# Two ways to make nucleation harder

A coherent, spherical precipitate forms in a supersaturated, donor-doped semiconductor at 1000 K. In this continuum model, with round parameters for no particular dopant, each added piece of interface costs $\gamma$ per area. The volume that comes with it returns $rA/2$, where $r$ is the radius and $A$ the chemical driving force per volume minus the strain energy. The "neutral" curve omits the electrons' share of the driving force at unchanged dopant concentration and solubility.

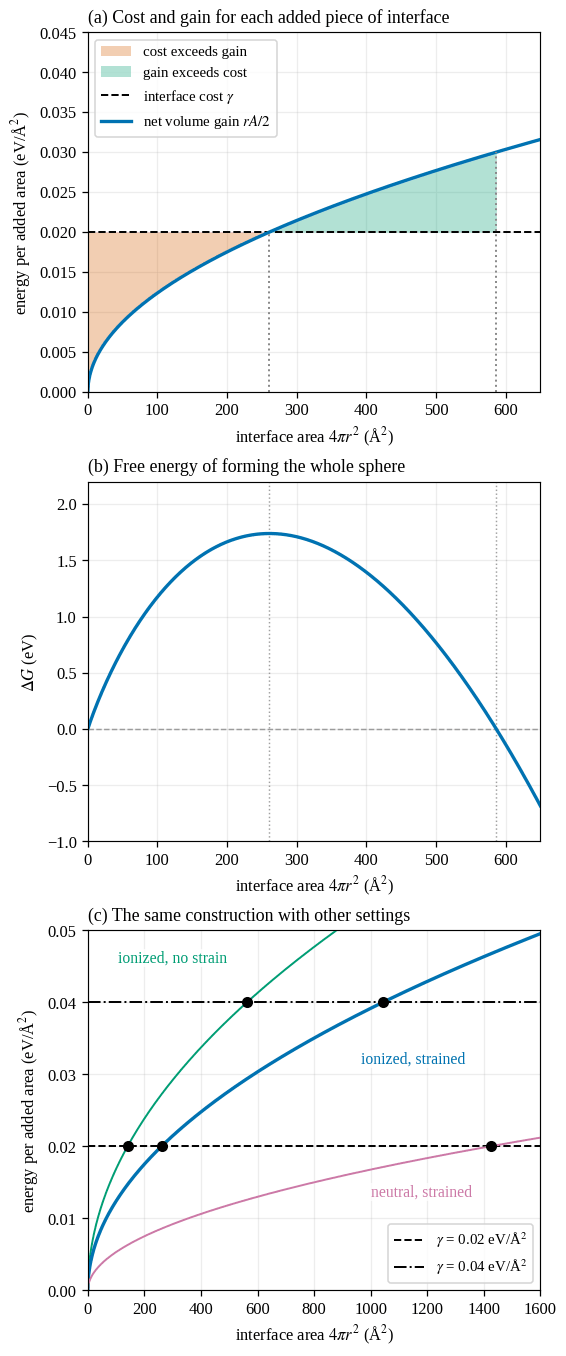

## Exercise

Start from the ionized, strained case with $\gamma = 0.02$ eV/Å$^2$. Make one change at a time:

1. double $\gamma$;
2. replace the ionized dopants by neutral ones.

Which change gives the larger critical nucleus, and which the higher barrier? Use only the figure, without calculating $A$.

## Solution

**Size.** The critical nucleus sits where gain meets cost. In panel (c), change 1 moves the dot up the blue curve to an area $s^* \approx 1040$ Å$^2$. Change 2 moves it along the dashed line to the pink curve, at $s^* \approx 1420$ Å$^2$. The neutral nucleus is larger.

**Barrier.** The barrier is the accumulated excess of cost over gain, which is the orange region in panel (a). Since $r\propto\sqrt{s}$, the gain curve is a square root through $(s^*,\gamma)$, and

$$\Delta G^*=\int_0^{s^*}\gamma\left(1-\sqrt{s/s^*}\right)ds=\tfrac13\gamma s^* .$$

You can test this rule on the starting case: the crossing in panel (a) must reproduce the peak height in panel (b).

For the two changes:

- doubled $\gamma$: $0.04\times1040/3\approx13.9$ eV
- neutral dopants: $0.02\times1420/3\approx9.5$ eV

The smaller nucleus has the higher barrier.

**What the settings do.** Changing $A$ bends the gain curve and leaves the cost line in place, so area and barrier grow by the same factor, as $A^{-2}$. Changing $\gamma$ also raises the orange region: the area grows as $\gamma^2$, the barrier as $\gamma^3$. Critical size alone therefore cannot rank barriers when $\gamma$ differs.